# The atomicity sum rule: how a model arsenic vapour responds

**The question.** A vapour of As, As₂ and As₄ is in equilibrium at $T_0$ = 1400 K and $P_0$ = 10000 Pa. In which direction, and by how much, does it respond when the activity is raised, the pressure is doubled, the vessel is compressed, argon is added, the tetramer is made more stable, or the temperature is raised? Each answer follows from the mean and the variance of the number of atoms per molecule, together with other averages over the initial composition.

## Comments on the rule

**Why one activity serves all species.** The premises are that the species $\mathrm X_n$, with $n=1,2,4$, are ideal gases, that no condensed phase is present, and that every reaction $n\,\mathrm X\rightleftharpoons\mathrm X_n$ is in equilibrium. The molar chemical potential of $\mathrm X_n$ is $\mu_n=g_n^\circ(T)+RT\ln(p_n/p^\circ)$, where $p_n$ is its partial pressure and $p^\circ$ = 100000 Pa. Equilibrium requires $\mu_n=n\mu$, with $\mu$ the chemical potential per mole of atoms. Defining the atomic activity by $a=\exp[(\mu-\mu_{\rm ref})/RT]$ gives

$$p_n=K_na^n,\qquad K_n=p^\circ\exp\frac{n\mu_{\rm ref}-g_n^\circ}{RT}.\tag{1}$$

Each $K_n$ is a pressure and is constant along an isotherm. We take $\mu_{\rm ref}=g_1^\circ$, so that $K_1=p^\circ$ and $a=p_1/p^\circ$. Another reference would multiply $a$ by a constant at fixed temperature and leave every isothermal derivative with respect to $\ln a$ unchanged.

**Why the slope is a mean.** Let $P=\sum_np_n$, $x_n=p_n/P$ and $\langle f\rangle=\sum_nx_nf_n$. By (1), $dp_n/d\ln a=np_n$ at fixed temperature. Summing over species and dividing by $P$ gives

$$\frac{d\ln P}{d\ln a}=\langle n\rangle.\tag{2}$$

**Why the curvature is a variance.** Since $\ln x_n=\ln p_n-\ln P$,

$$\frac{d\ln x_n}{d\ln a}=n-\langle n\rangle.\tag{3}$$

A rise in activity thus favours every species larger than the mean. Multiplying (3) by $nx_n$ and summing gives the second half of the rule:

$$\frac{d\langle n\rangle}{d\ln a}=\langle n^2\rangle-\langle n\rangle^2\equiv\sigma^2.\tag{4}$$

With more than one species present, $\sigma^2>0$, so $\ln P$ is an increasing, convex function of $\ln a$. The curvature also has an upper bound. Averaging $(n-1)(4-n)\ge0$ gives $\sigma^2\le(\langle n\rangle-1)(4-\langle n\rangle)\le 9/4$.

**Which mean is meant.** The average in (2) counts molecules. The fraction of the atoms bound in $\mathrm X_n$ is $w_n=nx_n/\langle n\rangle$, and averages with these weights carry a subscript $w$. For $N$ moles of atoms in a volume $V$, define $Q=NRT/V=\sum_nnp_n=\langle n\rangle P$. Equations (2) and (4) then give

$$\frac{d\ln Q}{d\ln a}=\langle n\rangle+\frac{\sigma^2}{\langle n\rangle}=\frac{\langle n^2\rangle}{\langle n\rangle}=\langle n\rangle_w.\tag{5}$$

The pressure responds to the activity through the mean over molecules, and the density of atoms through the larger mean over atoms.

## The initial state

**The model.** The dissociation constants at $T_0$ are assumed parameters: $D_2=p_1^2/p_2$ = 0.001 Pa and $D_4=p_2^2/p_4$ = 10000 Pa. All numerical results below belong to this model vapour. In the notation of (1), $K_2=(p^\circ)^2/D_2$ and $K_4=K_2^2/D_4$. Solving $\sum_nK_na^n=P_0$ gives $a_0$ = 2.49 × 10⁻⁵ and the following composition.

| Species | $p_n$ (Pa) | Fraction of molecules $x_n$ | Fraction of atoms $w_n$ |
|---|---|---|---|
| As | 2.49 | 2.49 × 10⁻⁴ | 9.00 × 10⁻⁵ |
| As₂ | 6179 | 0.618 | 0.447 |
| As₄ | 3818 | 0.382 | 0.553 |

The dimer supplies most of the molecules, while the tetramer holds most of the atoms. The moments are $\langle n\rangle_0$ = 2.763, $\sigma^2$ = 0.945 and $\langle n\rangle_w$ = 3.105.

Both means climb in two steps, from 1 to 2 and from 2 to 4, when they are plotted against the activity at $T_0$ = 1400 K with $D_2$ and $D_4$ fixed. The variance, which by (4) is the slope of $\langle n\rangle$ against $\ln a$, peaks at each step and nearly vanishes where one species dominates; there the two means merge. The initial state lies close to the top of the second peak, where the mean is most sensitive to the activity.

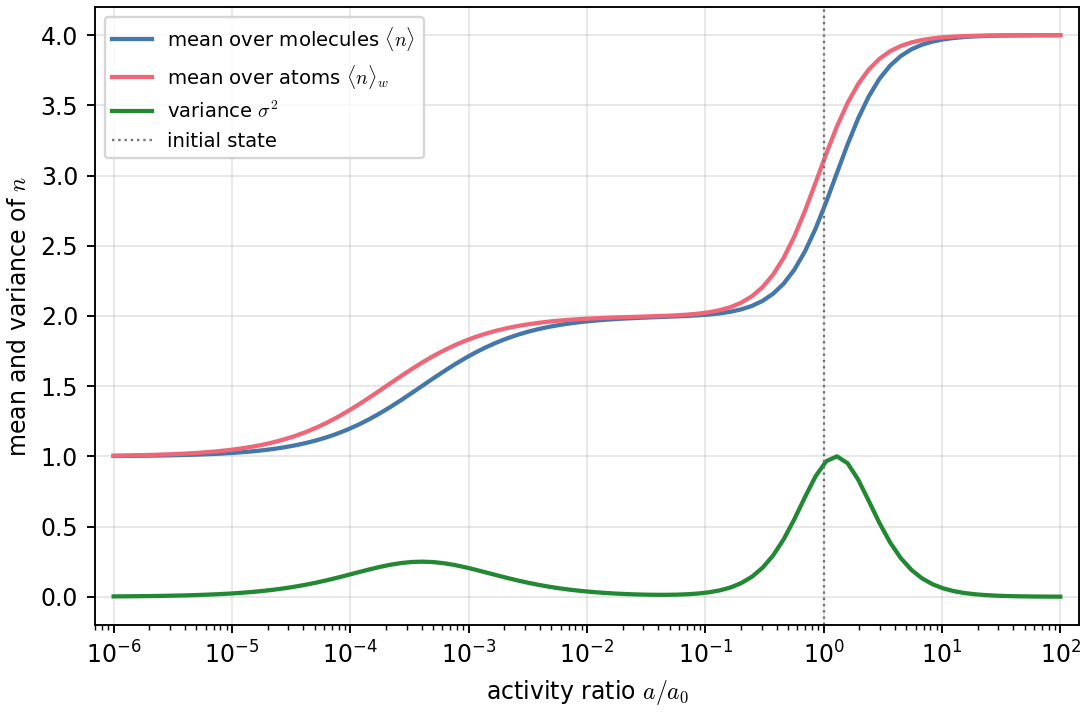

**Prediction and calculation.** A first-order prediction multiplies a derivative at the initial state by the size of the step; ratios are obtained by exponentiating the predicted change of the logarithm. The full calculation uses $y=a/a_0$ in

$$\frac{P}{P_0}=\sum_nx_{n,0}\,k_ny^n,\qquad \frac{Q}{P_0}=\sum_nn\,x_{n,0}\,k_ny^n,\tag{6}$$

where $x_{n,0}$ are the tabulated fractions and $k_n$ is the factor by which $K_n$ has changed. Both sums rise monotonically from zero to infinity with $y$, so prescribing either one fixes a single positive root. The new mean is $Q/P$. Every change starts from the initial state, and $k_n=1$ in the first four.

## Change 1: the activity is multiplied by 1.1

**Reasoning.** By (2) and (4), both $P$ and $\langle n\rangle$ rise. With $\Delta=\ln(a/a_0)$, the Taylor expansion is

$$\ln\frac P{P_0}=\langle n\rangle_0\,\Delta+\tfrac12\sigma^2\Delta^2+\dots$$

In Lagrange's form of the remainder, the variance is taken at an intermediate activity, where it lies between 0 and 9/4. The first-order prediction of $\ln(P/P_0)$ is therefore too low, by at most $\tfrac98\Delta^2$ = 0.0102.

**Calculation.** The first-order pressure ratio is 1.3013, and the variance term raises it to 1.3069. Equation (6) gives 1.3070, so the first-order logarithm falls short by 0.00435, within the bound. The predicted rise of the mean is $\sigma^2\Delta$ = 0.0900, and the calculated rise is 0.0918.

## Change 2: the pressure is doubled

**Reasoning.** Dividing by (2) converts derivatives with respect to activity into derivatives with respect to pressure:

$$\frac{d\ln a}{d\ln P}=\frac1{\langle n\rangle},\qquad\frac{d\ln x_n}{d\ln P}=\frac n{\langle n\rangle}-1,\qquad\frac{d\langle n\rangle}{d\ln P}=\frac{\sigma^2}{\langle n\rangle}.\tag{7}$$

The activity rises. Because $\langle n\rangle$ grows along the way but stays below 4, the ratio $a/a_0$ must lie between $2^{1/4}$ and the first-order value $2^{1/\langle n\rangle_0}$. All partial pressures rise with $a$, yet the dimer fraction falls, since $\langle n\rangle_0>2$.

**Calculation.** The predicted activity ratio is 1.285 and the calculated one is 1.272. The mean rises by a predicted 0.237 and a calculated 0.236. The dimer fraction drops from 0.618 to a predicted 0.510 and a calculated 0.500.

**Where the dimer's response changes sign.** By (3) and (4), $x_2$ has a single maximum, at $\langle n\rangle=2$. This condition reads $\sum_n(n-2)p_n=0$, or $p_1=2p_4$. Inserting $p_4=p_1^4/(D_2^2D_4)$ gives

$$p_1^*=\left(\frac{D_2^2D_4}{2}\right)^{1/3},\qquad P^*=\frac32p_1^*+\frac{(p_1^*)^2}{D_2}.$$

In the model, $P^*$ = 29.5 Pa, and the dimer fraction there is 0.991. Below $P^*$ a small rise in pressure increases the dimer fraction; above $P^*$ it decreases it.

## Change 3: a sealed vessel is compressed to half its volume

**Reasoning.** The amount of atoms is now conserved, so $Q$ doubles. Dividing (2) and (4) by (5) gives

$$\frac{d\ln P}{d\ln Q}=\frac{1}{1+\sigma^2/\langle n\rangle^2},\qquad\frac{d\langle n\rangle}{d\ln Q}=\frac{\sigma^2}{\langle n\rangle_w}.$$

The pressure rises by less than a factor of 2, because association reduces the number of molecules. Since $d\ln Q=-d\ln V$, the isothermal compressibility is $(1+\sigma^2/\langle n\rangle^2)/P$. It exceeds the value $1/P$ of an ideal gas of frozen composition by the fraction $\sigma^2/\langle n\rangle^2$, which is 0.124 in the initial state.

**Calculation.** The exponent $d\ln P/d\ln Q$ is 0.890, which predicts a pressure ratio of 1.853. Solving (6) for the doubled $Q$ gives 1.858. The mean rises by a predicted 0.2109 and a calculated 0.2115.

## Change 4: argon is added

**At fixed volume.** Argon is taken as an ideal, unreactive process gas. It leaves $Q$ unchanged, and hence also $a$ and every $p_n$. The pressure $P$ in the sum rule must exclude it: at fixed $p_{\rm Ar}$, the slope of $\ln(P+p_{\rm Ar})$ against $\ln a$ is $\langle n\rangle P/(P+p_{\rm Ar})$, which is smaller than the mean atomicity.

**Reasoning at fixed total pressure.** Add $r$ moles of argon per mole of arsenic molecules initially present, and let the vessel expand. The amount of argon is $rN/\langle n\rangle_0$, so its pressure is $rQ/\langle n\rangle_0$ and

$$P+\frac{rQ}{\langle n\rangle_0}=P_0,\qquad\text{or}\qquad P=\frac{P_0}{1+r\langle n\rangle/\langle n\rangle_0}.\tag{8}$$

The left side of the first form increases with $a$ and exceeds $P_0$ at $a_0$. The activity must therefore fall, and $\langle n\rangle$ falls with it. To first order in $\ln(1+r)$, the change of $\ln P$ is $-\ln(1+r)$, to which (7) applies. The second form shows that the true $P$ lies above $P_0/(1+r)$, because dissociation supplies additional molecules.

**Calculation.** For $r$ = 1, the predicted $P/P_0$ is 0.500, and (8) with (6) gives 0.520. The activity ratio is a predicted 0.778 and a calculated 0.782. The mean changes by a predicted -0.237 and a calculated -0.216.

## Change 5: the tetramer is made more stable at fixed pressure

**What replaces the rule when the constants move.** Equation (1) gives $d\ln p_n=d\ln K_n+n\,d\ln a$. Averaging extends (2) to $d\ln P=\langle d\ln K\rangle+\langle n\rangle\,d\ln a$. At fixed $P$, where $d\ln x_n=d\ln p_n$, it follows that

$$d\ln a=-\frac{\langle d\ln K\rangle}{\langle n\rangle},\qquad d\langle n\rangle=\langle n\,d\ln K\rangle+\langle n^2\rangle\,d\ln a.\tag{9}$$

**Reasoning.** Halve $D_4$ at fixed $D_2$. This doubles $K_4$ and amounts to lowering $g_4^\circ$ by $RT_0\ln2$ = 8.07 kJ/mol. From (9),

$$\frac{d\ln a}{d\ln K_4}=-\frac{x_4}{\langle n\rangle},\qquad\frac{d\langle n\rangle}{d\ln K_4}=x_4\left(4-\langle n\rangle_w\right).$$

The activity falls, and the mean rises because $\langle n\rangle_w<4$. The first derivative has the magnitude 0.138, so a small relative error in the assumed $D_4$ enters the activity reduced by this factor.

**Calculation.** With $k_4=2$, the activity ratio is a predicted 0.909 and a calculated 0.899. The mean rises by a predicted 0.237 and a calculated 0.236.

**Why the mean nearly repeats Change 2.** The composition is fixed by normalisation and the two conditions $x_1^2/x_2=D_2/P$ and $x_2^2/x_4=D_4/P$. Both changes halve the second ratio. Doubling $P$ also halves the first, which governs the monomer, a species with a fraction below one thousandth in both final states. The two final means differ by 1.5 × 10⁻⁴, although the activities have moved in opposite directions.

## Change 6: the temperature is raised by 20 K at fixed pressure

**Additional premises.** Assume constant standard dissociation enthalpies $H_2$ = 400 kJ/mol for As₂ → 2 As and $H_4$ = 200 kJ/mol for As₄ → 2 As₂. With $\tau=(1/T_0-1/T)/R$, the van 't Hoff equation multiplies $D_2$ by $e^{H_2\tau}$ and $D_4$ by $e^{H_4\tau}$. Hence $k_n=\exp(-n\varepsilon_n\tau)$, where the binding enthalpies per mole of atoms are

$$\varepsilon_1=0,\qquad\varepsilon_2=\tfrac12H_2,\qquad\varepsilon_4=\tfrac12H_2+\tfrac14H_4.$$

**Reasoning.** Inserting $d\ln K_n=-n\varepsilon_n\,d\tau$ into (9) gives

$$\frac{d\ln a}{d\tau}=\langle\varepsilon\rangle_w,\qquad\frac{d\langle n\rangle}{d\tau}=-\langle n\rangle\,C,$$

where the covariance over atoms is

$$C=\langle n\varepsilon\rangle_w-\langle n\rangle_w\langle\varepsilon\rangle_w=\sum_{n<m}w_nw_m(m-n)(\varepsilon_m-\varepsilon_n).$$

When both dissociations are endothermic, $\varepsilon_n$ increases with $n$ and every term of $C$ is positive. Heating then raises the activity and lowers the mean. This does not contradict (4), which holds at fixed $K_n$. The response of $a$ belongs to the chosen monomer reference, since another reference adds a function of temperature to $\ln a$; the response of $\langle n\rangle$ is independent of that choice.

**Calculation.** In the initial state, $\langle\varepsilon\rangle_w$ = 228 kJ/mol and $C$ = 24.8 kJ/mol. At 1420 K the activity ratio is a predicted 1.317 and a calculated 1.315. The mean atomicity changes by a predicted -0.0828 and a calculated -0.0821.